# Choosing a magnet for the Kondo test

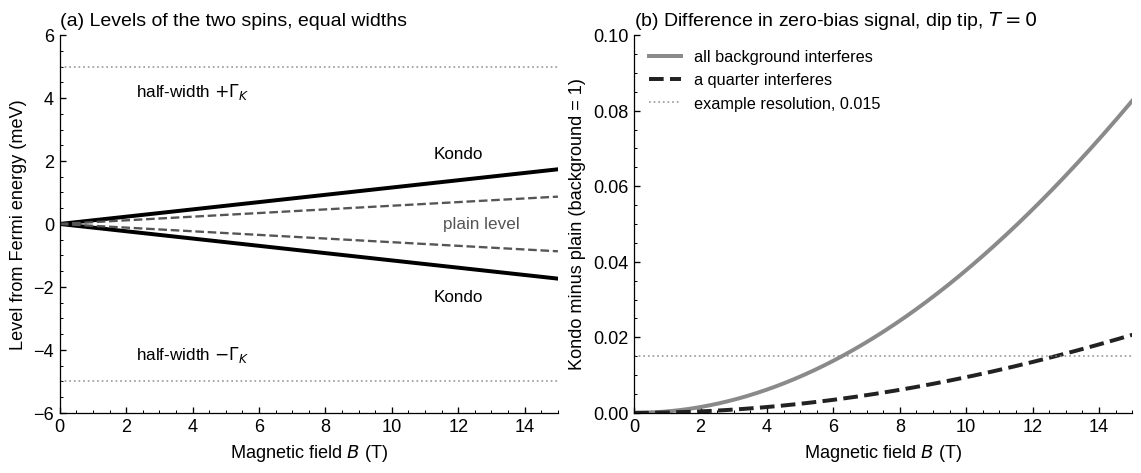

Model result for a tunnelling dip over a magnetic atom at zero temperature. I want the field that tells a Kondo resonance from an ordinary level of the same 5 meV half-width.

In (b), the dashed curve is four times lower than the grey one, yet it meets the dotted resolution line at only about twice the field. Is the difference growing as $B^2$?

Quick test on the grey curve: about 0.010 at 5 T, so 10 T should give 0.040. I read 0.038. Good enough.

Panel (a) says why. The two spins shift in opposite directions, so linear changes cancel in their average. The shifts also stay well inside the half-width, so the square dominates. Interactions double the Kondo shift: its signal rises by 4 units where the plain level's rises by 1, leaving a difference of 3.

**Choice:** plan for a quarter of the background interfering, since real dips are shallow. At 0.015 resolution, that means a 14 T magnet; 12 T just misses. If only 9 T is available, the dashed curve's height there is the resolution I must reach.

Two conditions: hold the temperature low and steady, because warming also fills the dip, and determine the interfering share separately. A plain level with four times the share would rise almost identically.